Dear colleague,

Your array test yields times, while a probability plot also needs a height for each point. That height can be fixed without knowing the lifetime law, and its scatter depends on two integers. Here is how the two scale, with numbers for the first failure among your 1000 HfO₂ transistors.

Premises. The n devices start together under the same stress, fail independently, and share one continuous distribution F(t), the probability of failure by time t. Each failure time is recorded exactly. Let Tᵢ be the i-th smallest time and Uᵢ = F(Tᵢ).

WHAT DIMENSIONS SETTLE, AND WHAT THEY LEAVE OPEN

If the law has a time scale η and a dimensionless shape β, then Tᵢ/η can depend on i, n and β. Dimensional analysis removes η from Uᵢ but would still allow β. A stronger argument removes β too. For 0 < u < 1, continuity gives a largest time t with F(t) = u, and F(T) ≤ u means T ≤ t. Hence P(F(T) ≤ u) = u: each F(T) is uniform on (0, 1), whatever F is. Since F never decreases, Uᵢ is the i-th smallest of n independent uniform numbers.

The event Uᵢ ≤ u means that at least i of these numbers lie below u:

P(Uᵢ ≤ u) = Σ (k = i to n) n!/[k!(n−k)!] uᵏ(1−u)ⁿ⁻ᵏ.

On differentiation, the negative part of each term cancels the positive part of the next. The positive part of term k = i survives:

p(u) = n!/[(i−1)!(n−i)!] uⁱ⁻¹(1−u)ⁿ⁻ⁱ.

This is the Beta(i, n+1−i) law. The Beta integral gives ⟨Uᵢ⟩ = i/(n+1) and ⟨Uᵢ²⟩ = i(i+1)/[(n+1)(n+2)], so that

Var Uᵢ = i(n+1−i)/[(n+1)²(n+2)].

I take the mean of F at the i-th failure, i/(n+1), as the plotting position.

SMALL AND LARGE n

At n = 1 the law is uniform, with mean 1/2 and variance 1/12. Adding one device to n changes the mean at fixed i by the factor (n+1)/(n+2), a relative change of −1/(n+2). This is −1/3 at n = 1.

For large n at fixed i, the mean is (i/n)(1 − 1/n + …) and the variance is (i/n²)[1 − (i+3)/n + …]. The natural variable is x = nu. Expanding the factorials and the power of 1 − x/n gives its density:

xⁱ⁻¹e⁻ˣ/(i−1)! × {1 + [i − (x−i)²]/(2n) + …}.

The leading form is a Gamma law, which for i = 1 is an exponential.

For the first failure, the squared ratio of standard deviation to mean is n/(n+2). It is 1/3 at n = 1, reaches half its limit at n = 2, and tends to 1. The ratio itself approaches 1 as 1 − 1/n. More devices move the first point to lower F, but they do not narrow its relative scatter.

SMALL AND LARGE i

At fixed n, the variance is proportional to i[1 − i/(n+1)]. It starts linearly in i, and the bracket has fallen to one half at i = (n+1)/2, where the variance peaks. For your array this crossover is at 500.5, between two ranks. Beyond it, use the mirror rule: 1 − Uᵢ has the same law as Uⱼ with j = n+1−i. The last failures are thus described by the small-rank formulas applied to the surviving fraction.

Between the ends the law becomes Gaussian. For 1 < i < n, expand ln p about its maximum u* = (i−1)/(n−1), with u = u* + sz and s² = u*(1−u*)/(n−1). The density is then proportional to

e^(−z²/2) {1 + (1−2u*)z³/[3√((n−1)u*(1−u*))] + …}.

For i ≪ n the correction is z³/[3√(i−1)]. It reaches one at i = 1 + z⁶/9, which for z = 2 is 8.11. This marks the crossover from Gamma to Gaussian at two standard deviations.

You may also ask which rank has a relative standard deviation r. Setting (n+1−i)/[i(n+2)] = r² gives

i = (n+1)/[1 + (n+2)r²].

For (n+2)r² ≪ 1 this is (n+1)[1 − (n+2)r² + …], close to the end of the test. For n → ∞ it tends to 1/r², with relative correction −(1 + 1/r²)/n. The two regimes meet at n+2 = 1/r². For r = 0.1 and your array, the condition is met from rank 91 upward.

The plot below shows the relative standard deviation of Uᵢ against rank for n = 1000, together with its limit 1/√i for n → ∞ and the target r = 0.1. The two curves run together at low ranks. The full result then drops below the limit, visibly so by the marked rank (n+1)/2, and it meets the target at a slightly lower rank than the limit does.

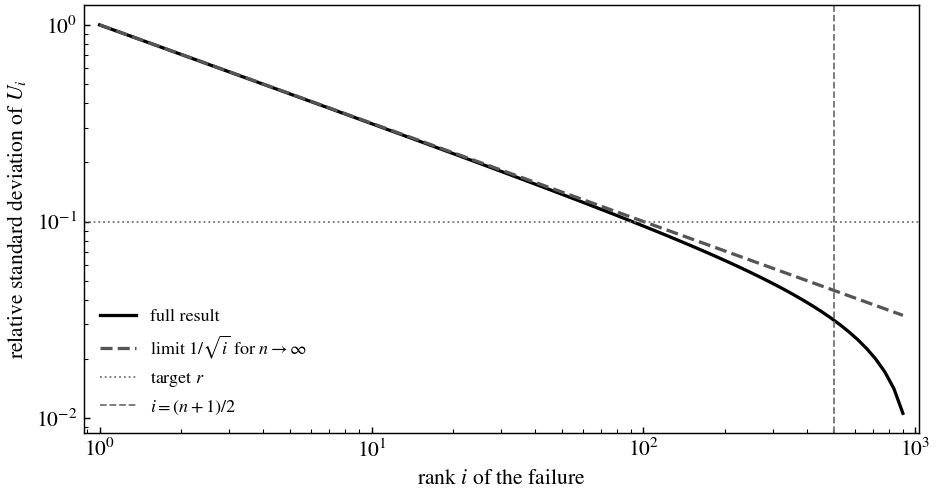

YOUR FIRST FAILURE

For i = 1 and n = 1000, the plotting position is 1/(n+1) = 9.99 × 10⁻⁴ and the standard deviation is 9.98 × 10⁻⁴. Their near equality reflects the exponential limit.

The probability that U₁ exceeds u is (1−u)ⁿ. Its quantile at level q is therefore

u(q) = 1 − (1−q)^(1/n) = Λ/n − Λ²/(2n²) + …, with Λ = −ln(1−q).

The median is 6.93 × 10⁻⁴, below the mean. The levels q = 0.05 and 0.95 give 5.13 × 10⁻⁵ and 0.00299, so F(T₁) falls between these values with probability 0.9. I would draw that interval on the plot, since a symmetric bar of two standard deviations would reach below zero.

How far out does the exponential form hold? From ln(1−u)ⁿ = −x − x²/(2n) − …, the first correction reaches one at x = √(2n), or u = √(2/n). Here that is u = 0.0447, above the whole interval just quoted.

BACK TO TIME

The heights are free of the lifetime law, but the times are not. As a model, take the Weibull law F(t) = 1 − exp[−(t/η)^β] with assumed η = 10⁶ s and assumed β = 1.5. Then P(T₁ > t) = exp[−n(t/η)^β], so the first failure has the characteristic time

τ = ηn^(−1/β) = 10000 s.

With y = n(T₁/η)^β, which is exponentially distributed, the mean height becomes

∫₀^∞ (1 − e^(−y/n)) e^(−y) dy = 1/(n+1).

Both η and β have dropped out, as they must.

For large β, τ = η(1 − ln n/β + …). For small β, τ/η = exp(−ln n/β) is exponentially small. The crossover is at β = ln n = 6.91.

The quantile times are t(q) = τΛ^(1/β). At the two levels above they are 1380 s and 2.08 × 10⁴ s, a ratio of 15.1. This ratio is A^(1/β), where A = 58.4 is the ratio of the two Λ values. For large β it is 1 + ln A/β + …; for small β it grows as exp(ln A/β). The crossover is at β = ln A = 4.07.

The assumed β lies below both crossovers. In this model, a single first failure therefore leaves a wide range of times, although its mean height on the plot is fixed at 1/(n+1).